Dear colleague,

Raising the stuck-at coverage on your slow tester leaves a floor under the defect level $DL$, the fraction of passing chips that are bad. A model with two kinds of defective via shows this in closed form. All its parameters are assumed.

A defective via has resistance $\rho_1=10$~M$\Omega$ or $\rho_2=0.1$~M$\Omega$. Charging a load $C_L=10$~fF to half the supply, it adds a delay $\rho_i C_L\ln 2$, namely 69.3~ns or 0.693~ns, to a path delay of 0.8~ns. Each defect lies on its own path, and nothing else fails. At an operating period of 1~ns either kind makes the chip bad. At a test period of 20~ns the first kind misses the clock, while the second meets it.

Let the defect counts per chip be independent Poisson variables with means $\lambda_1,\lambda_2>0$. The true yield, the fraction of chips without defects, is
\begin{equation}
Y=e^{-\lambda_1-\lambda_2}.
\end{equation}

Apply $N$ independent random patterns. Each exposes a given stuck-at fault with probability $q$, and a given defect of the first kind with probability $r$, independently of other defects; $0<q,r<1$. The expected stuck-at coverage $T$ and the probability $u$ of missing such a defect obey
\begin{equation}
1-T=(1-q)^N,\qquad u=(1-r)^N=(1-T)^R,
\end{equation}
where $R=\ln(1-r)/\ln(1-q)>0$ defines the susceptibility ratio. A chip passes if all its $n$ defects of the first kind are missed, so the pass fraction is
\begin{equation}
P=\sum_{n=0}^{\infty}e^{-\lambda_1}\frac{\lambda_1^n}{n!}\,u^n=e^{-\lambda_1(1-u)}.
\end{equation}
Every good chip passes, hence
\begin{equation}\label{model}
DL=1-\frac{Y}{P}=1-\exp\left[-\lambda_2-\lambda_1(1-T)^R\right].
\end{equation}

Now compare the general statement. For any number of independent Poisson classes, whose defects are detected independently with probabilities $c_i$, the same sum gives $P=\exp(-\sum_i\lambda_ic_i)=Y^C$. Here $Y=\exp(-\sum_i\lambda_i)$, and $C=\sum_i\lambda_ic_i/\sum_i\lambda_i$ is the defect coverage. If the detectable classes share one $R$ and carry a fraction $C_{\max}$ of the total mean count, then
\begin{equation}\label{general}
DL=1-Y^{1-C},\qquad C=C_{\max}\left[1-(1-T)^R\right].
\end{equation}
Our model has $c_1=1-u$, $c_2=0$ and $C_{\max}=\lambda_1/(\lambda_1+\lambda_2)$, which turns Eq.~(\ref{general}) into Eq.~(\ref{model}). As $T\to1$, the defect level falls to
\begin{equation}
DL_\infty=1-Y^{1-C_{\max}}=1-e^{-\lambda_2}>0.
\end{equation}
The floor is the probability that a chip carries at least one defect of the second kind.

Take $\lambda_1=0.095$, $\lambda_2=0.005$, $q=0.01$ and $r=0.005$. Then $Y=0.905$, $C_{\max}=0.950$ and $R=0.499$, and the model gives:

\begin{center}
\begin{tabular}{rccc}
$N$ & $T$ & $C$ & $DL$ (\%)\\
\hline
100 & 0.63397 & 0.375 & 6.06\\
300 & 0.95096 & 0.739 & 2.58\\
1000 & 0.99996 & 0.944 & 0.562\\
$\infty$ & 1 & 0.950 & 0.499
\end{tabular}
\end{center}

The two terms in the exponent of Eq.~(\ref{model}) are equal at
\begin{equation}
T_*=1-(\lambda_2/\lambda_1)^{1/R}=0.9973,
\end{equation}
reached after about 587 patterns. There $DL=1-e^{-2\lambda_2}<2DL_\infty$, so no number of further slow patterns can halve it.

How many slow patterns are worth applying? The plot shows $DL$ against $N$ for $\lambda_1=0.095$, $\lambda_2=0.005$, $q=0.01$ and $r=0.005$, together with the level $1-e^{-\lambda_1u}$ that the first kind of defect alone would give. That level keeps falling and crosses the floor after about 587 patterns, but beyond this point the full $DL$ gains less and less and flattens toward 0.499\%.

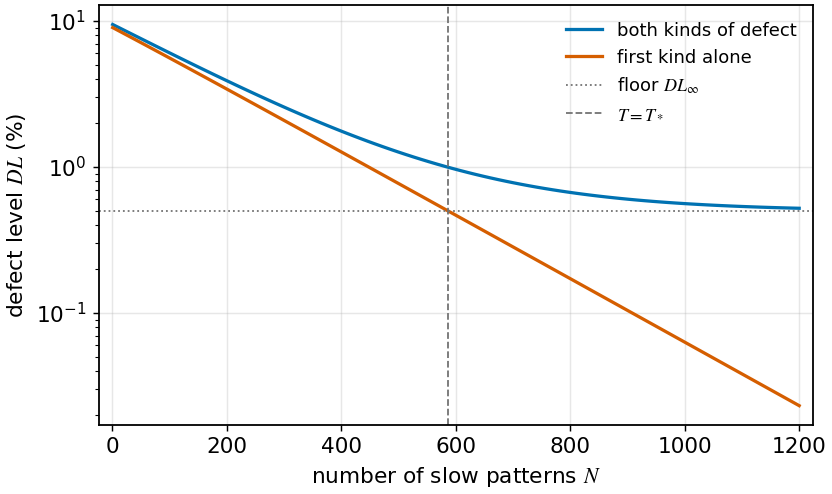

Since $P$ does not contain $\lambda_2$, your slow-test pass fractions cannot reveal the floor. To remove it, shorten the test period to below 1.49~ns, the delay of a path with the second kind of defect, keeping it above the defect-free delay. If each pattern then exposes either kind with nonzero probability, both $c_i$ tend to 1 as $N$ grows, and $DL$ tends to zero.

With best regards